# Thermal conductivity from Luttinger's gravitational field: limits and scaling

Couple a weak dimensionless field $\psi(\mathbf r)$ to the energy density $h(\mathbf r)$ of a conductor, $H_\psi=\int h\,(1+\psi)\,d^3r$. In equilibrium $T(1+\psi)$ is uniform, so $\nabla\psi$ and $\nabla T/T$ drive equal currents, and the transport coefficients $L_{ij}$ are time integrals of current correlations. With mobile charge, the open-circuit thermal conductivity is

$$\kappa=\frac1T\left(L_{22}-\frac{L_{21}L_{12}}{L_{11}}\right)=\kappa_0-S^2\sigma T. \tag{1}$$

Here $\sigma=L_{11}$ is the electrical conductivity, $S=L_{12}/(TL_{11})$ the thermopower and $\kappa_0=L_{22}/T$ the short-circuit thermal conductivity.

The premises are linear response, local equilibrium, time-reversal invariance with no magnetic field, and convergent correlation integrals. The medium is isotropic and the gradients lie along one axis; a prime denotes the derivative along it. Carriers have charge $q$, and $e>0$ is the elementary charge.

## Comments on the derivation

**1. At "$T(1+\psi)$ is uniform".** Add an electric potential $\phi$ and let $n$ be the carrier density. For a reservoir at $T_0$ and $\mu_0$ the equilibrium weight is $\exp\{-\int[(1+\psi)h+q\phi n-\mu_0n]\,d^3r/k_BT_0\}$. Matching it to the local form $\exp\{-\int(h-\mu n)\,d^3r/k_BT\}$, with $T$ and $\mu$ depending on position, gives

$$T(1+\psi)=T_0,\qquad \mu(1+\psi)+q\phi=\mu_0 .$$

A region of larger $\psi$ is therefore colder. Write the perturbation as $H_1=\int[\psi(h-\mu_0n)+\Phi qn]\,d^3r$ with $\Phi=\phi+\mu_0\psi/q$. To first order the two forces

$$X_1=-\Phi'-\mu'/q,\qquad X_2=-\psi'-T'/T$$

vanish in equilibrium. The currents vanish there too, for every choice of $\psi$ and $\Phi$. A linear law must then contain $\psi'$ and $T'/T$ with the same coefficient, and likewise $\Phi'$ and $\mu'/q$. For the electric current density $j$ and the heat current density $j_Q=j_E-\mu j/q$, where $j_E$ is the energy current density,

$$j=L_{11}X_1+L_{12}X_2,\qquad j_Q=L_{21}X_1+L_{22}X_2. \tag{2}$$

Setting $X_1=0$ gives $\kappa_0$. Setting $j=0$ requires $X_1=-L_{12}X_2/L_{11}$ and gives $\kappa$.

**2. At "time integrals of current correlations".** Let $J_1$ and $J_2$ be the integrals of $j$ and $j_Q$ over the volume $V$. For uniform $\psi'$ and $\Phi'$, the continuity equations and an integration by parts give $\dot H_1=-J_1X_1-J_2X_2$, with the forces reduced to their field parts. If the fields grow as $e^{\nu t}$, Kubo's formula gives

$$L_{ij}=\lim_{\nu\to0^+}\frac{1}{Vk_BT}\int_0^\infty e^{-\nu t}\langle J_j(0);J_i(t)\rangle\,dt. \tag{3}$$

The bracket $\langle A;B\rangle$ is the average of $\langle A(-i\hbar\lambda)B\rangle$ over $0\le\lambda\le1/k_BT$, which becomes $\langle AB\rangle$ in the classical limit. The field also changes the current operators, but the added terms are odd under time reversal and have zero equilibrium mean. Time reversal further gives $L_{12}=L_{21}$. Averaging over the three directions, the classical form is

$$\kappa_0=\frac{1}{3Vk_BT^2}\int_0^\infty\langle\mathbf J_2(0)\cdot\mathbf J_2(t)\rangle\,dt .$$

One factor $1/T$ comes from Kubo's formula and the other from the force $T'/T$. With mobile charge this integral exceeds $\kappa$ by $S^2\sigma T$.

**3. At the minus sign.** Replace $J_2$ by $J_2+aJ_1$, where $a$ is a constant voltage. Then $L_{12}\to L_{12}+aL_{11}$ and $L_{22}\to L_{22}+2aL_{12}+a^2L_{11}$, and the combination $L_{22}-L_{12}^2/L_{11}$ is unchanged. The energy current, with any zero of energy, can thus replace the heat current in $\kappa$, whereas $\kappa_0$ changes under the replacement.

The shifted $L_{22}$ is smallest at $a=-ST$, where it equals $T\kappa$. Hence $\kappa$ is the Green–Kubo integral of the current $J_2-STJ_1$. Such an autocorrelation integral is a spectral density at zero frequency and cannot be negative, so $0\le S^2\sigma T\le\kappa_0$.

## Comments on the limiting procedure

In comments 4 and 5 the rate $\nu$ is small compared with the decay rates of the current correlations, so that the static coefficients apply. Three crossovers below are governed by the function

$$\frac{u}{1+u}=\begin{cases}u-u^2+\dots,&u\ll1,\\ 1-u^{-1}+\dots,&u\gg1,\end{cases} \tag{4}$$

which reaches half its limiting value at $u=1$.

**4. At "$\nu\to0$": which limit comes first.** Take $j=0$ and $\psi\propto e^{iK\xi+\nu t}$, with $\xi$ the coordinate along the gradient. Let $C$ be the heat capacity per volume at fixed carrier density. Energy conservation reads $C\nu\,\delta T=-\kappa K^2(\delta T+T\psi)$. Solving for $\delta T$ and inserting it in $j_Q=\kappa TX_2$ gives

$$j_Q=-\kappa T\psi'\,\frac{\nu}{\nu+DK^2},\qquad D=\frac{\kappa}{C}.$$

This is Eq. (4) with $u=\nu/DK^2$. For $\nu\gg DK^2$ the full current flows, with a relative correction $-DK^2/\nu$. For $\nu\ll DK^2$ the temperature profile of comment 1 has time to form, and the current is reduced by the factor $\nu/DK^2$. The limit $K\to0$ must therefore precede $\nu\to0$; the opposite order gives zero.

**5. At "open circuit": how open.** Close a uniform bar through a load of zero thermopower whose conductance is $g$ times that of the bar. The voltage across the load fixes $X_1=-j/(g\sigma)$. Equation (2) then gives $X_1=-L_{12}X_2/[\sigma(1+g)]$ and

$$\kappa_{\rm eff}=\kappa+S^2\sigma T\,\frac{g}{1+g}. \tag{5}$$

For small $g$ this is $\kappa+gS^2\sigma T$, and for large $g$ it is $\kappa_0-S^2\sigma T/g$. The crossover is the matched load, $g=1$.

A longitudinal wave of $\psi$ in the bulk supplies its own load. Let $\psi$ couple to $h-\mu_0n$, let $\Phi$ be the potential of the displaced charge, and let the $L_{ij}$ describe the response to this total field. As $K\to0$ at fixed $\nu$, charge conservation and Gauss's law give $j=-\epsilon_r\epsilon_0\nu X_1$, where $\epsilon_r$ is the background dielectric constant. Equation (5) then holds with $g=\nu\tau_M$, where $\tau_M=\epsilon_r\epsilon_0/\sigma$. A slow wave, with $\nu\tau_M\ll1$, carries heat with the open-circuit conductivity.

## Comments on the size of the correction

**6. At the units.** The coefficients $L_{11}$, $L_{12}$ and $L_{22}$ have the units A/(V m), A/m and W/m. Each heat index thus adds one factor of voltage, and the thermal voltage is $k_BT/e$.

To find the dimensionless factors, take independent electrons ($q=-e$) in a spin-degenerate parabolic band of mass $m$. Measure the energy $\varepsilon$ and $\mu$ from the band edge, and put $x=\varepsilon/k_BT$ and $\eta=\mu/k_BT$. With $f$ the Fermi function, the occupation of a state has the variance

$$f(1-f)=w(x-\eta),\qquad w(y)=\frac{1}{4\cosh^2(y/2)} .$$

Assume that each fluctuation decays independently as $e^{-t/\tau}$, with $\tau=\tau_0x^{p-3/2}$ and a fixed exponent $p>0$. A state of velocity $v$ along the gradient carries the currents $qv$ and $(\varepsilon-\mu)v$, and the angular average of $v^2$ is $2\varepsilon/3m$. The density of states is $2N_c\sqrt{x/\pi}/k_BT$, with $N_c=2(mk_BT/2\pi\hbar^2)^{3/2}$. The time integral in Eq. (3) supplies a factor $\tau$, so

$$L_{ij}=\sigma_0\left(\frac{k_BT}{q}\right)^{i+j-2}\int_0^\infty x^p(x-\eta)^{i+j-2}\,w(x-\eta)\,dx,\qquad \sigma_0=\frac{4e^2N_c\tau_0}{3\sqrt\pi\,m}. \tag{6}$$

The equivalence of the two drives can be checked in this model. The field exerts the force $-(\varepsilon-\mu)\psi'$, and $T\,\partial f/\partial T=-(\varepsilon-\mu)\,\partial f/\partial\varepsilon$. Both gradients therefore enter the Boltzmann equation through the single term $v(\varepsilon-\mu)(\partial f/\partial\varepsilon)X_2$.

Equation (6) makes $\kappa_u=(k_B/e)^2\sigma_0T$ the unit of thermal conductivity. A lattice conductivity $\kappa_L$ and the mirror valence band of comment 12, which has the same $m$, $\tau_0$ and $p$ and lies across a gap $E_g$, add one dimensionless group each,

$$B=\frac{\kappa_u}{\kappa_L},\qquad \gamma=\frac{E_g}{k_BT}.$$

At fixed $p$, the ratio $\kappa/\kappa_u$ is a function of $\eta$, $B$ and $\gamma$.

**7. At "$-S^2\sigma T$": a second moment becomes a variance.** An integration by parts gives

$$I_r=\int_0^\infty x^rw(x-\eta)\,dx=\Gamma(r+1)F_{r-1}(\eta),\qquad F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1}.$$

Treat $x^pw/I_p$ as a probability density for $x$. The conduction band, labelled $c$, then has

$$\sigma_c=\sigma_0I_p,\qquad S_c=-\frac{k_B}{e}\,s,\qquad \kappa_c=\kappa_uI_p\,\ell,$$

$$s=\frac{I_{p+1}}{I_p}-\eta,\qquad \ell=\frac{I_{p+2}}{I_p}-\left(\frac{I_{p+1}}{I_p}\right)^2. \tag{7}$$

The reduced thermopower $s$ is the mean of $x-\eta$, the heat per carrier in units of $k_BT$, and the reduced Lorenz number $\ell$ is its variance. The short-circuit conductivity contains the second moment $\ell+s^2$. The size of the correction relative to what remains is

$$R=\frac{S_c^2\sigma_cT}{\kappa_c}=\frac{s^2}{\ell}.$$

**8. At large negative $\eta$.** With $z=e^\eta\ll1$, expanding the Fermi function gives $F_j=z-z^2/2^{j+1}+\dots$. To first order in $z$ the moments are

$$\frac{I_{p+1}}{I_p}=(p+1)\left(1+\frac{z}{2^{p+1}}\right),\qquad \frac{I_{p+2}}{I_p}=(p+1)(p+2)\left(1+\frac{3z}{2^{p+2}}\right).$$

Equation (7) becomes

$$s=p+1-\eta+\frac{(p+1)z}{2^{p+1}}+\dots,\qquad \ell=(p+1)\left[1+\frac{(2-p)z}{2^{p+2}}+\dots\right]. \tag{8}$$

The mean grows with the distance of $\mu$ from the band edge, while the variance tends to $p+1$. Thus $R\simeq(p+1-\eta)^2/(p+1)$ grows without bound, and $\kappa_c$ is a small difference of two large terms. A relative error in the band's $L_{22}$, at fixed $L_{11}$ and $L_{12}$, appears in $\kappa_c$ multiplied by $1+R$.

**9. At large positive $\eta$.** Put $y=x-\eta$ and use the Sommerfeld expansion: expand $(1+y/\eta)^p$ and integrate over all $y$. The odd moments of $w$ vanish, and those of order 0, 2 and 4 are $1$, $\pi^2/3$ and $7\pi^4/15$. Dividing by $I_p=\eta^p[1+p(p-1)\pi^2/6\eta^2+\dots]$ gives

$$s=\frac{p\pi^2}{3\eta}\left[1+\frac{\pi^2(p-1)(p-7)}{15\eta^2}+\dots\right],\qquad \ell+s^2=\frac{\pi^2}{3}\left[1+\frac{8\pi^2p(p-1)}{15\eta^2}+\dots\right].$$

Subtracting $s^2$ leaves

$$\ell=\frac{\pi^2}{3}\left[1+\frac{\pi^2p(3p-8)}{15\eta^2}+\dots\right],\qquad R\simeq\frac{p^2\pi^2}{3\eta^2}. \tag{9}$$

Both circuit conditions give the Wiedemann–Franz value $\pi^2/3$ as $\eta\to\infty$. The subtraction enters at order $\eta^{-2}$, the same order as the first Sommerfeld correction. For $p=1$ it supplies the whole of that term.

**10. Between the two.** Since $R$ runs from infinity to zero, it passes through 1. For the assumed exponent $p=$ 1, used in all numbers below, the root of $s^2=\ell$ is $\eta_*=$ 1.41. On its two sides the expansions compare with Eq. (7) as follows.

| $\eta$ | Expansion | $s$, full | $s$, expanded | $\ell$, full | $\ell$, expanded |
|---|---|---|---|---|---|
| −2 | comment 8 | 4.064 | 4.068 | 2.032 | 2.034 |
| 6 | comment 9 | 0.5448 | 0.5483 | 3.019 | 2.989 |

The ratio $R$ does not contain $\tau_0$, so its temperature dependence at fixed $m$, $p$ and density follows from $n=N_cF_{1/2}(\eta)$ with $N_c\propto T^{3/2}$. At low temperature $\eta\simeq E_F/k_BT$, with $E_F$ the Fermi energy, and $R\propto T^2$. At high temperature $\eta\simeq\ln(n/N_c)$, and $R$ grows as $(\ln T)^2$ in this one-band model. The crossover lies at

$$T_*=T\left[\frac{n}{N_c(T)\,F_{1/2}(\eta_*)}\right]^{2/3}.$$

**11. At the lattice: small and large $B$.** Assume that the phonon heat current is uncorrelated with the electronic currents. It then adds $T\kappa_L$ to $L_{22}$ and leaves $L_{11}$ and $L_{12}$ unchanged. Define $ZT=S^2\sigma T/\kappa$, so that Eq. (1) reads $\kappa_0/\kappa=1+ZT$. For one band,

$$ZT=R\,\frac{b}{1+b},\qquad b=\frac{\kappa_c}{\kappa_L}=BI_p\ell .$$

By Eq. (4), $ZT\simeq BI_ps^2(1-b)$ for small $b$ and $ZT\simeq R(1-1/b)$ for large $b$. The lattice thus keeps the relative correction below $R$. The crossover $b=1$ lies at $\eta\simeq(3/\pi^2B)^{1/p}$ for $B\ll1$, by Eq. (9). For $B\gg1$ it lies at $\eta\simeq-\ln[B\,\Gamma(p+2)]$, by Eq. (8).

**12. At a second band: the subtraction does not add.** Assume a valence band, labelled $v$, that mirrors the conduction band across the gap, with the same $m$, $\tau_0$ and $p$. Its holes obey Eq. (6) with $q=+e$ and with $\eta$ replaced by $-\gamma-\eta$. Let the two bands share one local chemical potential and have uncorrelated currents.

The $L_{ij}$ of the bands then add, so $\sigma=\sigma_c+\sigma_v$ and $S=(\sigma_cS_c+\sigma_vS_v)/\sigma$. The sum $\kappa_0$ contains $T(\sigma_cS_c^2+\sigma_vS_v^2)$, and subtracting $S^2\sigma T$ from it leaves a remainder:

$$\kappa=\kappa_L+\kappa_c+\kappa_v+\kappa_b,\qquad \kappa_b=T\,\frac{\sigma_c\sigma_v}{\sigma}\,(S_v-S_c)^2. \tag{10}$$

This bipolar term is the heat carried by electrons and holes whose electric currents cancel. When both bands are nondegenerate, the leading terms of Eq. (8) give $S_v-S_c=(k_B/e)(\gamma+2p+2)$. With $\rho=\sigma_v/\sigma_c=e^{-\gamma-2\eta}$,

$$\frac{\kappa_b}{\kappa_c}=\frac{\rho}{1+\rho}\,\frac{(\gamma+2p+2)^2}{p+1}.$$

The two are equal at

$$\rho_b=\frac{p+1}{(\gamma+2p+2)^2-(p+1)},\qquad \eta_b=-\frac{\gamma+\ln\rho_b}{2}. \tag{11}$$

For a wide gap, a minority conductivity of relative size $(p+1)/\gamma^2$ is enough to make $\kappa_b$ equal to $\kappa_c$.

**13. At small and large $\gamma$.** At the intrinsic point $\eta=-\gamma/2$ the mirror bands give $S=0$ and hence $\kappa=\kappa_0$. The reduced Lorenz number of all carriers, $\ell_i=(\kappa-\kappa_L)/[(k_B/e)^2\sigma T]$, then equals the second moment $\ell+s^2$ of one band. For $p=1$ and large $\gamma$, Eq. (8) gives

$$\ell_i=\left(\frac\gamma2+2\right)^2+2+\frac{2\gamma+9}{4}\,e^{-\gamma/2}+\dots \tag{12}$$

For small $\gamma$, write the second moment as the ratio of $\int_{-\eta}^\infty(y+\eta)y^2w\,dy$ to $\int_{-\eta}^\infty(y+\eta)w\,dy$. To first order in $\eta$ these integrals are $9\zeta(3)/2+\pi^2\eta/6$ and $\ln2+\eta/2$, where $\zeta$ is the Riemann zeta function. Therefore

$$\ell_i=\ell_0+\frac{3\ell_0-\pi^2}{12\ln2}\,\gamma+\dots,\qquad \ell_0=\frac{9\zeta(3)}{2\ln2}.$$

The gapless value is $\ell_0=$ 7.80. 

## Comments with numbers: n-type Bi₂Te₃

**14. Inputs.** The temperature is 300 K. The compiled values for Bi₂Te₃ are:

- a lattice thermal conductivity of 1.6 W/(m K) at that temperature (Toher 2017);
- a band gap of 0.17 eV (Park 2016);
- a high-frequency dielectric constant of 85 perpendicular to the $c$ axis (Onishi 2024).

The last two come without a temperature and are taken to hold here. They serve as $E_g$ and $\epsilon_r$ of the isotropic mirror-band model. Its assumed parameters are $p=$ 1, a ratio of band mass to free-electron mass $m/m_e=$ 1, and $\tau_0=$ 0.15 ps. Donors are assumed fully ionised, so their density is $N_D=N_c[F_{1/2}(\eta)-F_{1/2}(-\gamma-\eta)]$. All results below belong to this model.

The scales are $N_c=$ 2.51 × 10¹⁹ cm⁻³, $\sigma_0=$ 7.98 × 10⁴ S/m and $\kappa_u=$ 0.178 W/(m K). The dimensionless groups are $B=$ 0.111 and $\gamma=$ 6.58. At the intrinsic point $\ell_i=$ 30.17, and Eq. (12) gives 30.17.

**15. Four donor densities.** Equations (7) and (10) give the following values, with the last five columns in W/(m K).

| $N_D$ (cm⁻³) | $\eta$ | $S$ (mV/K) | $\kappa_c+\kappa_v$ | $\kappa_b$ | $S^2\sigma T$ | $\kappa$ | $\kappa_0$ |
|---|---|---|---|---|---|---|---|
| 2 × 10¹⁷ | −3.18 | −0.0397 | 0.0263 | 0.365 | 0.00278 | 1.99 | 1.99 |
| 2 × 10¹⁸ | −2.33 | −0.255 | 0.0384 | 0.248 | 0.167 | 1.89 | 2.05 |
| 2 × 10¹⁹ | 0.0539 | −0.199 | 0.280 | 0.0282 | 0.688 | 1.91 | 2.60 |
| 2 × 10²⁰ | 4.64 | −0.0598 | 2.39 | 4.63 × 10⁻⁴ | 0.398 | 3.99 | 4.39 |

Among these rows the correction is largest in the third. Towards low doping, $\sigma$ falls and the holes cancel the electron thermopower. Towards high doping, comment 9 gives $S^2\sigma T\propto1/\eta$ for $p=1$.

The reduced chemical potential $\eta$ runs in the figure from near the intrinsic point into the degenerate range, at fixed $T=$ 300 K, $p=$ 1, $B=$ 0.111 and $\gamma=$ 6.58. The short-circuit value $\kappa_0$ and the open-circuit value $\kappa$ nearly coincide on the left, and their difference $S^2\sigma T$ passes through a broad maximum with $\mu$ just above the band edge. The excess of $\kappa$ over the lattice value $\kappa_L$ comes mainly from the bipolar term $\kappa_b$ at low doping and from the conduction band's $\kappa_c$ at high doping.

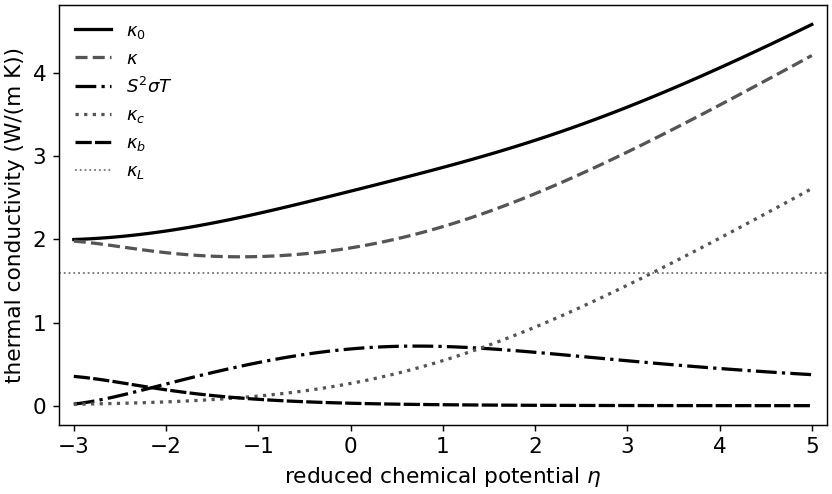

**16. Where the crossovers fall.** With the full Fermi integrals, three crossovers occur in order of rising donor density:

- $\kappa_b=\kappa_c$ at $\eta=$ −1.22, or $N_D=$ 6.6 × 10¹⁸ cm⁻³. The nondegenerate estimate, Eq. (11), gives $\rho_b=$ 0.0182 and $\eta_b=$ −1.28.
- $R=1$ at $\eta=$ 1.41, or $N_D=$ 5.1 × 10¹⁹ cm⁻³.
- $\kappa_c=\kappa_L$ at $\eta=$ 3.28, or $N_D=$ 1.3 × 10²⁰ cm⁻³. The small-$B$ estimate of comment 11 gives $\eta=$ 2.74.

The third row of the table lies between the first two crossovers. There $R=$ 2.50, so the subtracted term exceeds the conduction band's own open-circuit conductivity, while $b=$ 0.174, so the lattice carries more heat than that band. With both bands included, using $\kappa_0$ in place of $\kappa$ overstates the thermal conductivity by 36.0 %. For the conduction band alone, with $n$ fixed at this donor density, cooling brings $R$ down to 1 at $T_*=$ 160 K.

**17. Which conductivity a wave of $\psi$ probes.** For the third row, $\sigma=$ 5.76 × 10⁴ S/m and $\tau_M=$ 0.0131 ps, which is shorter than $\tau_0$. Any rate with $\nu\tau_0\ll1$ therefore has $g\ll1$ in Eq. (5).

An assumed heat capacity of 10⁶ J/(m³ K) gives $D=$ 1.91 × 10⁻⁶ m²/s. For a wavelength $2\pi/K$ of 0.1 mm, the crossover of comment 4 lies at $DK^2=$ 7530 s⁻¹. A wave that grows much faster than this, yet slowly enough for the static coefficients to apply, drives the heat current $-\kappa T\psi'$ with the open-circuit value $\kappa=$ 1.91 W/(m K).